Critical thickness of a strained film from the forces on a threading segment

LECTURER: We want the film thickness at which a threading dislocation, inherited from the substrate, starts to lay down a misfit dislocation at the interface. The film has thickness h. The interface is the plane z = 0, and z points to the free surface. Film and substrate are linear elastic and isotropic, with the same shear modulus G and Poisson ratio ν. The substrate is thick and free of stress. The misfit f is the strain of the film along x and y while it matches the substrate without misfit dislocations. Tension counts as positive.

STUDENT: In terms of lattice parameters, which one do I divide by?

LECTURER: The film's own. Strain refers to the unstrained film, so f = (a_sub − a_film)/a_film. Dividing by a_sub would give f/(1 + f) instead.

PROBLEM 1. Find the in-plane stress σ of the film before any misfit dislocation forms.

SOLUTION 1.

LECTURER: The surface carries no traction, so σzz = 0. Hooke's law for the normal direction reads

0 = [2Gν/(1 − 2ν)] (2f + εz) + 2G εz,

which gives εz = −2νf/(1 − ν). Put this into the same law for the x direction:

σ = σxx = σyy = 2G [(1 + ν)/(1 − ν)] f.

STUDENT: I would have written Young's modulus times strain. Why is that wrong?

LECTURER: That is the law for a bar pulled along one axis. Here the stress along y contracts the film along x, so the strain along x is f = (σ − νσ)/Y, with Y the Young's modulus. Hence σ = Y f/(1 − ν). Insert Y = 2G(1 + ν) and you recover the line above.

PROBLEM 2. The misfit dislocation runs along y in the interface. A threading segment joins its end to the free surface. Find the force with which the film stress drives this segment along y.

SOLUTION 2.

LECTURER: The Peach–Koehler law gives the force on a line element dl as

dF = (σ·b) × dl,

where b is the Burgers vector and σ·b is the stress tensor applied to it. Reversing the sense of the line reverses b as well, so the force does not depend on that choice. The stress tensor is diagonal with entries σ, σ, 0. Therefore

σ·b = (σ bx, σ by, 0).

This vector is uniform in the film, so we may add up the elements dl first. Their sum is the vector from the lower to the upper end of the segment, t = (tx, ty, h). The y component of the cross product is

Fy = −σ bx h.

STUDENT: An inclined segment is longer than a vertical one. Shouldn't it feel a larger force?

LECTURER: Look at the result: tx and ty have dropped out. You can check it by work. Let the glide plane make an angle φ with the interface. Per unit length of misfit line, the segment sweeps an area h/sin φ. The traction on that plane points along x and has the size σ sin φ. The slip b therefore takes up the work σ sin φ · bx · h/sin φ = σ bx h. The larger area and the smaller traction cancel.

STUDENT: And the minus sign? It looks as if the segment were pushed the wrong way.

LECTURER: It tells you which way the segment runs. For σ bx > 0 it runs toward −y, and for σ bx < 0 toward +y. In both cases the film stress does positive work, so the line left behind relieves the film. A compressed film reverses the run and leaves the magnitude alone. Define λ as the angle between b and the interface direction perpendicular to the misfit line, taken between 0 and π/2. Then |bx| = b cos λ, and the driving force is

F_drive = 2G [(1 + ν)/(1 − ν)] |f| b h cos λ.

PROBLEM 3. Find the energy per length, E, of the misfit line at depth h below the free surface. Let β be the angle between b and the line.

SOLUTION 3.

LECTURER: Start with a straight line in an infinite body, and use polar coordinates r, θ around it. Split b into a screw part b cos β along the line and an edge part b sin β across it. With θ measured from the edge part, the edge stresses are

σrr = σθθ = −D sin θ / r,  σrθ = D cos θ / r,  D = G b sin β / [2π(1 − ν)].

In plane strain the energy density is

w = [σrr² + σθθ² + 2σrθ² − ν(σrr + σθθ)²]/(4G) = D² (1 − 2ν sin²θ)/(2G r²).

Integrate over the shell r1 < r < r2. The angle gives 2π(1 − ν), and the radius gives ln(r2/r1). The edge part therefore contributes

G b² sin²β / [4π(1 − ν)] · ln(r2/r1).

The screw part has the shear stress G b cos β/(2πr) and the energy density (stress)²/(2G). It contributes

G b² cos²β / (4π) · ln(r2/r1).

STUDENT: You are adding two energies, although energy is quadratic in stress. Where is the cross term?

LECTURER: It vanishes. The screw stress is a shear along the line, and the edge field has no such shear component. In an isotropic body the energy density contains no product of the two. The sum is K ln(r2/r1) with

K = G b² (1 − ν cos²β) / [4π(1 − ν)].

STUDENT: Fine for an infinite body. But our line has a surface above it, and nobody told me that the outer radius is h.

LECTURER: Then let us derive the dependence on h. Cut out a core tube of radius r0, and take h much larger than both r0 and b. Film and substrate share their moduli, so h and r0 are the two lengths that fix the shape of the problem. By linearity and dimensions, the elastic energy per length outside the tube is G b² times a function of h/r0. The function also contains ν and the direction of b.

Now shrink the tube. The energy gained is that of a thin shell close to the line. In the limit r0/h → 0 the field there is that of the infinite body, so each step in ln(1/r0) adds K times that step. Since h and r0 enter through their ratio, each step in ln h adds the same amount. Therefore

E = K ln(h/r0) + a constant independent of h.

The energy inside the core is another constant independent of h. Put both constants and r0 into one dimensionless core parameter α:

E = K ln(α h / b).

STUDENT: That hides the surface inside α. Can you show me one case where I see it?

LECTURER: Take a pure screw. An opposite image screw at height h above the surface removes the surface traction. On the vertical cut from the line to the surface, the two stresses add to

[G b/(2π)] [1/r + 1/(2h − r)].

Half of this stress times b, integrated from r0 to h, is

[G b²/(4π)] ln[(2h − r0)/r0].

For r0/h → 0 this becomes [G b²/(4π)] ln(2h/r0). With the core energy left out, a pure screw thus has α = 2b/r0. The surface has supplied the factor 2.

PROBLEM 4. Balance the two forces on the threading segment, and decide which solution is the critical thickness.

SOLUTION 4.

STUDENT: I object before you start. F_drive is a force, and E is an energy per length. You cannot set one equal to the other without an argument.

LECTURER: The argument is a shift. Let the misfit line be long compared with h, and move the threading segment along y by dy. The corner where the segment meets the misfit line moves along unchanged. What is new is a straight piece of misfit line of length dy, which costs E dy. The line thus pulls back with the force E. We take no lattice friction and no energy of the surface step, so the net force is

F(h) = F_drive − E.

STUDENT: Doesn't the new line lower the film stress and so reduce F_drive?

LECTURER: The line's own field is already counted in E. What acts on the line is the stress of the film without it, and that is the σ of Problem 1. Here we use the premise that this is the first line, with no others near it. Set F = 0. The factors G and 1 − ν cancel, one factor b cancels, and the numbers 4π and 2 combine:

h_c = [b (1 − ν cos²β) / (8π (1 + ν) |f| cos λ)] ln(α h_c / b).

This is the Matthews–Blakeslee condition.

STUDENT: G is gone. Do a stiff film and a soft film have the same critical thickness?

LECTURER: They do if ν, f, b, the two angles and α agree. Stiffness multiplies the drive and the line energy by the same factor.

STUDENT: You still have h_c on both sides. How do I know that there is one answer?

LECTURER: Call the bracket H, a length. The net force is then

F(h) = K [h/H − ln(α h / b)].

Its second derivative K/h² is positive, so F has a single minimum, which lies at h = H. The value there is K[1 − ln(αH/b)]. For αH/b > e this is negative, and F has two zeros, one on each side of H. Above the larger zero F stays positive, and between the zeros it is negative. A film that grows through the larger zero therefore passes from holding the segment back to driving it on. That zero is h_c. For αH/b < e the net force is positive at every h, and the balance has no solution.

STUDENT: How strongly does the answer depend on α and on f?

LECTURER: Differentiate h_c = H ln(α h_c/b):

d ln h_c / d ln α = H/(h_c − H),  d ln h_c / d ln H = h_c/(h_c − H).

Both are positive because h_c > H. The second is larger than 1. Since H is proportional to 1/|f|, doubling the misfit lowers h_c to less than half, as long as the solution still exists.

PROBLEM 5. A diamond-structure film has the surface (001), and the misfit line runs along [1 −1 0]. Perfect dislocations have b = (a/2)⟨110⟩. Which of them can be laid down by glide of a threading segment, and what are β and λ?

SOLUTION 5.

LECTURER: The interface direction perpendicular to the line is [1 1 0]. Take b = (a/2)[1 0 −1], of length a/√2. Its scalar products with the two unit vectors give

cos β = 1/2,  cos λ = 1/2.

Both b and the line are perpendicular to [1 1 1], so the glide plane is (111). It is inclined to the interface and can contain a threading segment.

STUDENT: I would choose b = (a/2)[1 1 0]. Then cos λ = 1, and the drive per thickness doubles.

LECTURER: The drive does double, but look at the glide plane. It must contain the line [1 −1 0] and your b, so it is (001), the interface itself. A segment that crosses the film does not lie in that plane, and its motion along y would not be glide. The choice b = (a/2)[1 −1 0] fails for another reason: it gives cos λ = 0 and no drive. Apart from sign, four vectors remain: [1 0 1], [1 0 −1], [0 1 1] and [0 1 −1]. Each has |cos β| = 1/2 and cos λ = 1/2. So λ = π/3, and β is π/3 or 2π/3, with cos²β = 1/4 in either case. Hence

h_c = [b (1 − ν/4) / (4π (1 + ν) |f|)] ln(α h_c / b).

PROBLEM 6. Apply the result to a model of a tensile Si film on relaxed Si(1−x)Ge(x) with x = 0.2. Decide whether films of 10 nm and 20 nm let a threading segment run.

SOLUTION 6.

LECTURER: For the elastic constants of Si we take the compiled values of Oses 2018: C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The model gives the substrate the same constants. The lattice data are assumed: a film lattice parameter a = 0.54 nm, and a lattice parameter that grows linearly with x, by 4 % from x = 0 to x = 1. The core parameter is assumed to be α = 4.

STUDENT: Your formula wants one Poisson ratio, and you bring three cubic constants.

LECTURER: We average them. The Voigt averages of the shear and bulk moduli are

G = (C11 − C12 + 3C44)/5 = 68.0 GPa,
B = (C11 + 2C12)/3 = 97.8 GPa,

and they give

ν = (3B − 2G)/(6B + 2G) = 0.218.

The misfit is f = 0.80 %, and it is positive, so the film is in tension. The Burgers vector has the length b = a/√2 = 0.382 nm. The bracket becomes

H = b (1 − ν/4)/[4π(1 + ν)f] = 2.95 nm, or H/b = 7.72.

The product αH/b = 30.9 exceeds e, so the solution exists.

STUDENT: And now I guess values of h_c until both sides agree?

LECTURER: You can let the equation do the guessing. Start at h/b = H/b, and put each value into the right-hand side to get the next. Between the two zeros the right-hand side exceeds h. It also increases with h, so the sequence rises and cannot pass the larger zero. The steps are

h/b = 7.72, 26.5, 36.0, 38.4, 38.9, 39.0, 39.0.

The limit is h_c/b = 39.0, hence

h_c = 14.9 nm.

STUDENT: What about the smaller zero? You have not excluded it for this film.

LECTURER: It lies at h/b = 0.259, less than one Burgers vector. That contradicts the premise of Problem 3 that h is much larger than b.

STUDENT: Let me check the forces, then, and not the algebra.

LECTURER: At h_c the drive is 30.1 eV/nm, and the line energy is 30.1 eV/nm. They balance. For the two films we compare the same quantities:

h = 10 nm: drive 20.2 eV/nm, line energy 27.7 eV/nm.
h = 20 nm: drive 40.4 eV/nm, line energy 31.8 eV/nm.

In the thinner film the line energy wins, and the segment does not extend a misfit line. In the thicker film the drive wins, and the segment runs.

The straight line of the drive crosses the flattening curve of the line energy at h_c = 14.9 nm, between the two film thicknesses. Both forces on the threading segment are plotted against h, with x = 0.2, α = 4 and the averaged elastic constants held fixed.

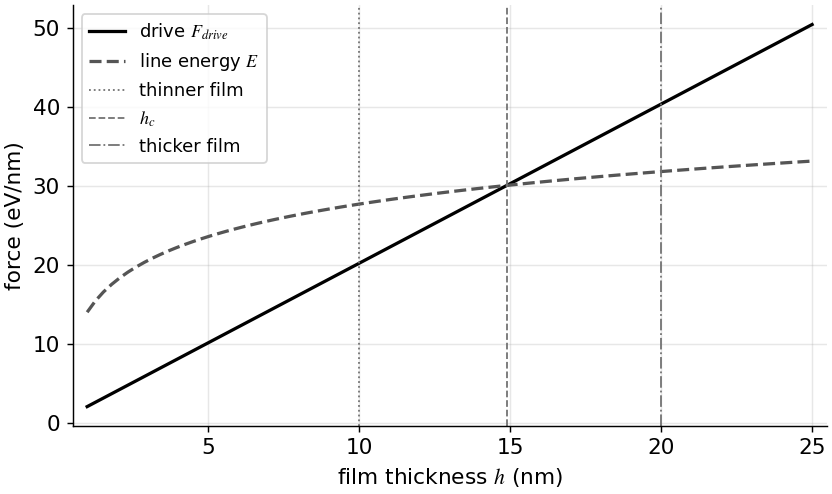

STUDENT: You assumed α. If I halve it or double it, does your verdict survive?

LECTURER: Solve again. Half the value gives h_c = 12.3 nm, and twice the value gives 17.4 nm. Both lie between the two film thicknesses, so the verdict stands. The local slope from Problem 4 is d ln h_c/d ln α = 0.247.

STUDENT: And twice the germanium content in the substrate?

LECTURER: Then f doubles, and h_c drops to 6.14 nm, less than half of the earlier value, as Problem 4 requires.

STUDENT: One last objection. You averaged a cubic crystal, but the film is stretched in the (001) plane. The drive should use the stiffness of that plane.

LECTURER: We can put it in. For a cubic film on (001), zero normal stress gives εz = −2(C12/C11)f, and therefore

σ = (C11 + C12 − 2C12²/C11) f.

The factor in front of f is 180 GPa, against 212 GPa from the averaged constants. Keep the averaged line energy, and H grows by the ratio of the two moduli. The balance then gives

h_c = 18.2 nm.

STUDENT: So the drive is weaker, and the film may grow thicker. Does that rescue the film of 20 nm?

LECTURER: It does not: that film is still above the new critical thickness. Within this model, with its assumed lattice data and each of the three values of α in the isotropic balance, the film of 10 nm holds the segment back and the film of 20 nm lets it run. The cubic drive with α = 4 gives the same verdict.